Gibbs–Thomson solubility and critical radius of a boride precipitate in silicon

1. The result and its conventions

Boron dissolved in silicon can leave the solution and join a silicon boride precipitate. The curvature of the precipitate raises the boron concentration at which the exchange balances. For a strain-free sphere of radius R,

C_eq(R) = C_s exp[2gv/(R k T)]   (1)

and at a dissolved concentration C > C_s the exchange balances at the critical radius

R* = 2gv/[k T ln(C/C_s)].   (2)

Smaller precipitates shrink and larger ones grow.

The symbols mean the following.

• C is the number of dissolved boron atoms per volume of silicon. Boron inside precipitates is not counted in C.
• C_s is the value of C in equilibrium with the boride across a flat interface.
• v is the precipitate volume per boron atom. It includes the volume of the silicon that belongs to that boron atom in the boride.
• g is the free energy per area of the interface between boride and silicon.
• k is the Boltzmann constant and T the absolute temperature.

Four premises hold throughout sections 2 and 3.

(a) The interface energy g is the same for all orientations and all radii.
(b) Neither the silicon nor the boride stores elastic energy. Silicon atoms are exchanged with a free surface, so that the precipitate has the room it needs and the chemical potential of silicon stays fixed.
(c) The dissolved boron is dilute and its atoms do not interact.
(d) Temperature and hole concentration are fixed. Dissolved boron is an ionized acceptor, and it takes up a hole when it becomes part of the neutral boride. A fixed hole concentration makes the free energy of that hole a constant. Section 5 replaces this premise by one in which the boron itself supplies the holes.

2. First derivation: pressure and chemical potential

This route treats the precipitate as a body under pressure and asks how the pressure changes the free energy of its atoms.

Step 1: the pressure inside. Let P be the pressure in the boride above that of the surrounding silicon. The interface is taken to gain area by adding interface of unchanged structure, so its tension per length equals g. Cut the sphere in half in thought. On the curved surface of one half, at angle θ from the symmetry axis, the pressure force has the axial component P cos θ per area. The total axial force is

∫₀^(π/2) P cos θ · 2πR² sin θ dθ = πR²P.

The interface pulls back along the rim of length 2πR with the force 2πRg. Balance of the two gives

P = 2g/R.   (3)

Step 2: the free energy of the boride. Take as one unit of boride one boron atom together with its s silicon atoms, where s is fixed by the composition. The Gibbs free energy G of this unit obeys (∂G/∂P)_T = v. The boride is taken to be incompressible, which keeps it free of strain under the pressure P. Then v is constant, and integration from zero to P gives

G(P) = G(0) + vP = G(0) + 2gv/R.   (4)

Step 3: balance of exchange. Let μ_B be the chemical potential of dissolved boron, including the hole it takes up, and μ_Si that of silicon. One unit can form or dissolve without a change of total free energy when

μ_B + s μ_Si = G(P).

For a flat interface R → ∞ and P = 0, so the right side is G(0) and the boron concentration is C_s. For the sphere the right side is G(0) + 2gv/R and the concentration is C_eq(R). By premise (b) μ_Si is the same in both cases. Subtraction removes it, whatever the value of s:

μ_B at C_eq(R) − μ_B at C_s = 2gv/R.   (5)

Step 4: from chemical potential to concentration. For a dilute solution at fixed hole concentration,

μ_B = μ₀ + k T ln(C/c₀),   (6)

where c₀ is the density of sites open to boron and μ₀ does not depend on C. The left side of (5) becomes k T ln[C_eq(R)/C_s]. Division by k T and exponentiation give equation (1).

Step 5: the critical radius. Set C_eq(R*) = C in equation (1) and take the logarithm:

ln(C/C_s) = 2gv/(R* k T).

Solving for R* gives equation (2). A positive radius requires C > C_s.

Step 6: the direction of change. Equation (1) falls as R rises. For R < R* therefore C_eq(R) > C, and a boron atom in the precipitate has a higher chemical potential than one in the solution. Its transfer to the solution lowers the total free energy, and the precipitate shrinks. For R > R* both inequalities are reversed and the precipitate grows. At constant C the balance at R* is thus unstable.

3. Second derivation: counting arrangements

This route counts the ways to distribute boron atoms and compares the statistical weights of neighbouring precipitate sizes.

Step 1: the weight of a given size. A closed crystal of volume V has M sites for dissolved boron and contains N boron atoms. One precipitate at a fixed place holds n of them, and m = N − n are dissolved. The dissolved atoms are identical and sit on different sites, so they have M!/[m!(M − m)!] arrangements.

Let b be the free energy released when one boron atom moves from a specified site in the silicon to the interior of the boride. It includes vibrations, the hole and the exchanged silicon, but not the choice among sites, which is counted separately. With the interface area A(n), the statistical weight of size n is

Z(n) = M!/[m!(M − m)!] · exp{[n b − g A(n)]/(k T)}.   (7)

Step 2: adding one atom. When n rises by one, m falls by one. The ratio of the two numbers of arrangements is m/(M − m + 1). Hence

Z(n + 1)/Z(n) = [m/(M − m + 1)] · exp{[b − g(A(n + 1) − A(n))]/(k T)}.   (8)

For a large crystal with dilute boron the first factor tends to m/M = C/c₀, where C = m/V and c₀ = M/V.

Step 3: the added area. The sphere has volume nv = 4πR³/3 and area A = 4πR². Elimination of R gives

A(n) = (36π)^(1/3) (nv)^(2/3).

For large n the area step can be expanded in 1/n:

A(n + 1) − A(n) = (dA/dn) [1 − 1/(6n) + …].   (9)

The derivative follows from dA = 8πR dR and v dn = 4πR² dR:

dA/dn = 2v/R.   (10)

Keeping the leading term of (9), the ratio of weights, called q, is

q = (C/c₀) exp[b/(k T) − 2gv/(R k T)].   (11)

Step 4: what q = 1 means. In thermal equilibrium each exchange of an atom runs equally often in both directions. The rate of attachment to size n, divided by the rate of detachment from size n + 1, therefore equals Z(n + 1)/Z(n) = q. The two rates are equal at q = 1.

For a flat interface the term with 1/R vanishes, and q = 1 defines the flat solubility:

C_s = c₀ exp[−b/(k T)].   (12)

With (12), equation (11) becomes

q = (C/C_s) exp[−2gv/(R k T)].   (13)

Setting q = 1 at finite R gives C = C_s exp[2gv/(R k T)], which is equation (1). Solving the same condition for R at given C gives equation (2).

Step 5: the direction of change. Let the crystal be so large that C stays constant while the precipitate changes size. The factor q then rises with R. Below R* it is smaller than 1, detachment wins and the weight Z falls with size. Above R* it is larger than 1, attachment wins and Z rises with size. The critical precipitate is the size of least weight.

Step 6: the height of the barrier. The free energy needed to reach the critical size is the sum of −k T ln q over all steps from zero to n*. Treat the precipitate as a continuous sphere over this whole range, with dn = 4πR² dR/v, and write k T ln(C/C_s) = 2gv/R*:

ΔG* = ∫₀^(R*) (2gv/R − 2gv/R*) (4πR²/v) dR
= 4πgR*² − (8/3)πgR*²
= (4/3)πgR*².   (14)

4. What each route assumes

Both routes rest on premises (a) to (d). They differ in what they add.

The pressure route adds three statements about the bodies in contact. The interface has a tension equal to g. The boride is incompressible, so that v is constant in the integral (4). The dissolved boron obeys the dilute law (6), which enters as a known law of thermodynamics. The number of atoms in the precipitate does not appear, and its size is treated as continuous from the start.

The counting route adds statements about atoms. Each dissolved atom can occupy any of M equivalent sites, and these arrangements have equal weight. The interior free energy b is the same for each added atom. The size n is large enough for the leading term of (9). Attachment and detachment obey detailed balance. The logarithmic dependence on concentration is a result of the count here, while the pressure route takes it as given.

The counting route also shows where the continuous treatment enters. By (9), replacing the true area step of a sphere by its derivative makes a relative error of 1/(6n) to leading order.

5. When boron supplies the holes

Replace premise (d) by the following one. All dissolved boron is ionized, it is the sole source of holes, and the holes are nondegenerate. Charge neutrality then requires the hole concentration p to equal C. The free energy of a hole contains k T ln p, so (6) gains this term:

μ_B = constant + k T ln C + k T ln p = constant + 2 k T ln C.

Equation (5) is unchanged. Its left side is now 2 k T ln[C_eq(R)/C_s], which gives

C_eq(R) = C_s exp[gv/(R k T)]   and   R* = gv/[k T ln(C/C_s)].   (15)

In the counting route, b gains the term k T ln(p/C_s) relative to its value at the flat solubility. With p = C the prefactor in (13) becomes (C/C_s)², and q = 1 again gives (15).

At equal C/C_s the critical radius is half that of equation (2). The barrier keeps the form (14), because its derivation uses the balance at R*, so it is one quarter as high. Before the formula is applied, it must therefore be settled whether the hole concentration is fixed or follows the boron.

6. A worked example at 950 °C

The anneal temperature corresponds to T = 1223.15 K. The example is a model silicon boride with these assumed parameters: interface energy g = 0.3 J/m², volume per boron atom v = 0.013 nm³ and flat solubility C_s = 10²⁰ cm⁻³. The dissolved concentration is given as C = 2 × 10²⁰ cm⁻³. The numbers below belong to this model.

The length that sets the scale of the curvature effect is

2gv/(k T) = 0.462 nm.

With fixed hole concentration, equation (2) gives R* = 0.666 nm. The critical precipitate contains n* = 4πR*³/(3v) = 95.3 boron atoms, and the barrier (14) is 3.48 eV. The relative error 1/(6n*) of the area step is 0.17 percent.

If the boron supplies the holes, and the same C_s is assumed, equation (15) gives R* = 0.333 nm and a barrier of 0.871 eV.

The solubility at four radii, in cm⁻³, is as follows.

R = 0.5 nm: fixed holes 2.52 × 10²⁰; holes from boron 1.59 × 10²⁰
R = 1.0 nm: fixed holes 1.59 × 10²⁰; holes from boron 1.26 × 10²⁰
R = 2.0 nm: fixed holes 1.26 × 10²⁰; holes from boron 1.12 × 10²⁰
R = 5.0 nm: fixed holes 1.10 × 10²⁰; holes from boron 1.05 × 10²⁰

The first line shows the effect of the hole premise. With fixed holes the solubility at this radius lies above C, and the precipitate dissolves. With holes from boron it lies below C, and the precipitate grows.

Step 5 of section 2, which sets C_eq(R*) = C, is plotted here for both hole premises, with T = 1223.15 K, g = 0.3 J/m², v = 0.013 nm³, C_s = 10²⁰ cm⁻³ and C = 2 × 10²⁰ cm⁻³ held fixed. Each solubility curve falls with R and crosses the line of the dissolved concentration at its critical radius, 0.666 nm for fixed holes and 0.333 nm for holes from boron. To the left of its crossing the solubility exceeds C and the precipitate shrinks; to the right it grows.

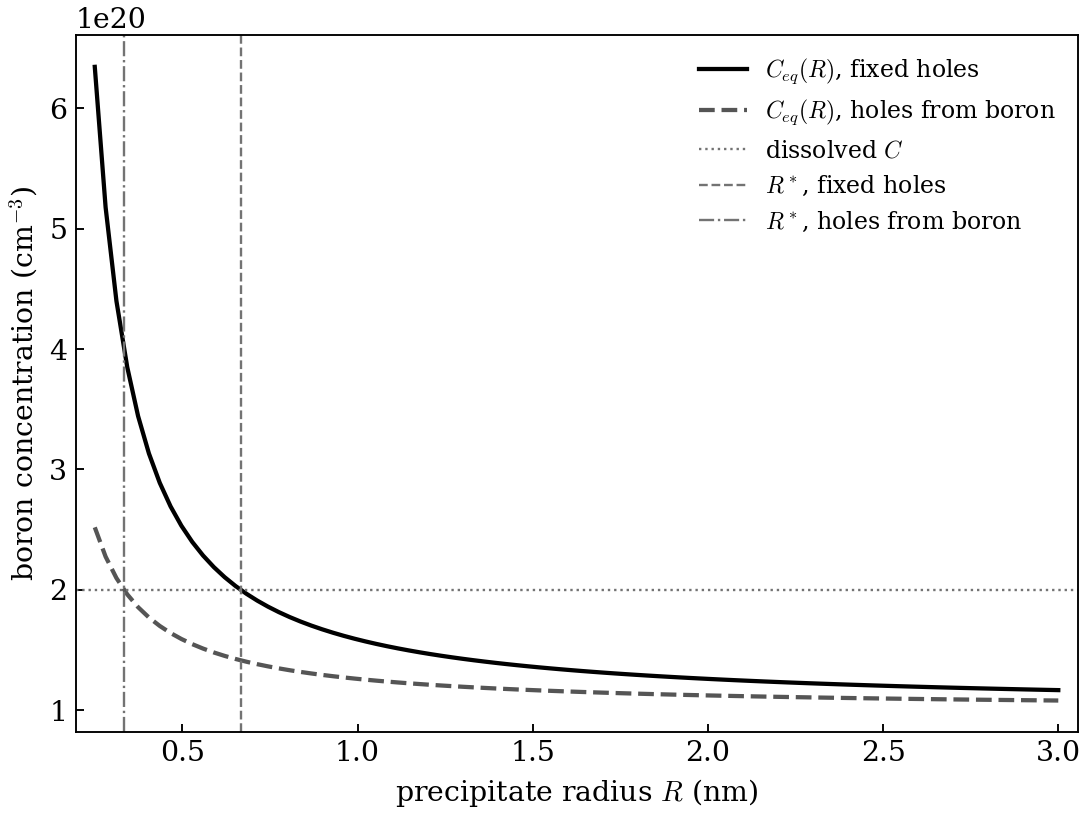

7. Two exercises

Exercise 1. Growing precipitates drain the solution until C has fallen to 1.3 × 10²⁰ cm⁻³. The hole concentration is fixed. What happens to a precipitate with R = 1.0 nm?

Solution. At the initial concentration its radius exceeds R* = 0.666 nm, so it grows. At the lower concentration equation (2) gives R* = 1.76 nm. The same radius is now below the critical one, so a precipitate that has R = 1.0 nm at this concentration dissolves. Its boron returns to the solution and can join precipitates larger than the new R*. A lower supersaturation thus moves the boundary between shrinking and growing precipitates to larger radii.

Exercise 2. In a second model system with the same v, C_s and T, precipitates of radius 2 nm are in balance with a dissolved concentration of 1.4 × 10²⁰ cm⁻³, a made-up reading. Which interface energy follows?

Solution. With fixed holes, equation (1) is solved for g:

g = R k T ln(C_eq/C_s)/(2v) = 0.437 J/m².

If the boron supplies the holes, equation (15) gives

g = R k T ln(C_eq/C_s)/v = 0.874 J/m².

The same reading yields twice the interface energy, so a value of g obtained in this way must be stated together with its hole premise.